# When is the asymptotic RHF error factor good enough?

**Exercise**

A symmetric Hubbard dimer holds two electrons, with hopping $t$, on-site repulsion $U$ and site distance $a$. Its static polarizability $\alpha$ was calculated exactly and with coupled restricted Hartree-Fock (RHF), keeping the restricted solution even though a spin-polarized determinant lies lower for $U>2t$. At large $U/t$ the results approach $8a^2t^2/U^3$ and $a^2/U$. Dividing the second by the first estimates the factor by which RHF overshoots:

$$Q=\frac{U^2}{8t^2}.$$

Use the figure, without deriving the full polarizabilities.

1. From which $U/t$ upward is each polarizability formula within 10% of its own full result? Within 1%?
2. Is $Q$ ever exact at finite $U/t$?
3. From which $U/t$ upward is $Q$ within 10% of the true ratio $\alpha_\text{RHF}/\alpha_\text{exact}$?

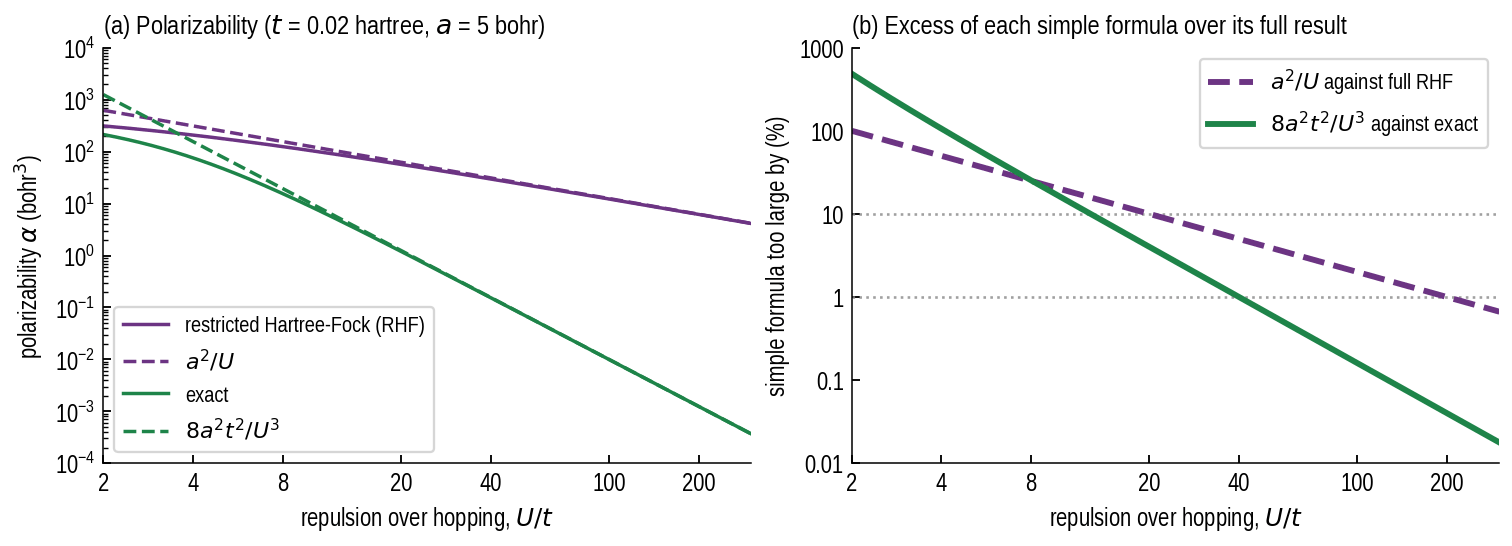

**Solution**

**1.** The intersections with the dotted lines in panel (b) give:

| Formula | within 10% | within 1% |
|---|---|---|
| $a^2/U$ | $U/t\gtrsim20$ | $U/t\gtrsim200$ |
| $8a^2t^2/U^3$ | $U/t\gtrsim13$ | $U/t\gtrsim40$ |

Tightening the tolerance tenfold costs a factor of 10 in $U/t$ for RHF, but only about $\sqrt{10}$ for the exact case. The leading relative errors therefore scale as $t/U$ and $t^2/U^2$.

**2.** Let $e_\text{R}$ and $e_\text{x}$ be the fractional excesses of the RHF and exact asymptotes. Then

$$\frac{Q}{\alpha_\text{RHF}/\alpha_\text{exact}}=\frac{1+e_\text{R}}{1+e_\text{x}}.$$

This equals 1 where the curves in panel (b) cross, close to $U/t=8$. Read the height of the crossing: both polarizability formulas are too large by that percentage, yet their quotient is exact. In panel (a), each dashed line then lies equally far above its solid partner.

**3.** Reading both curves on either side of the crossing gives:

| $U/t$ | $e_\text{R}$ | $e_\text{x}$ | $Q$ / true ratio |
|---|---|---|---|
| 4 | 0.50 | 1.1 | 0.7 |
| 6 | 0.33 | 0.45 | 0.92 |
| 13 | 0.15 | 0.10 | 1.05 |
| 20 | 0.10 | 0.04 | 1.06 |
| 40 | 0.05 | 0.01 | 1.04 |

To the right of the crossing, $Q$ is slightly too large, by about 6% at most, before it converges. To the left, the green curve climbs steeply and the cancellation fails. **$Q$ is good to 10% from $U/t\approx6$ upward**, well before either polarizability formula reaches that accuracy.

The advantage vanishes at a 1% tolerance. Apart from a narrow window around the crossing, $Q$ must wait for the slow purple curve, until $U/t$ is nearly 200. These limits hold for any fixed $t$ and $a$ in this model, since both cancel from the relative errors at given $U/t$.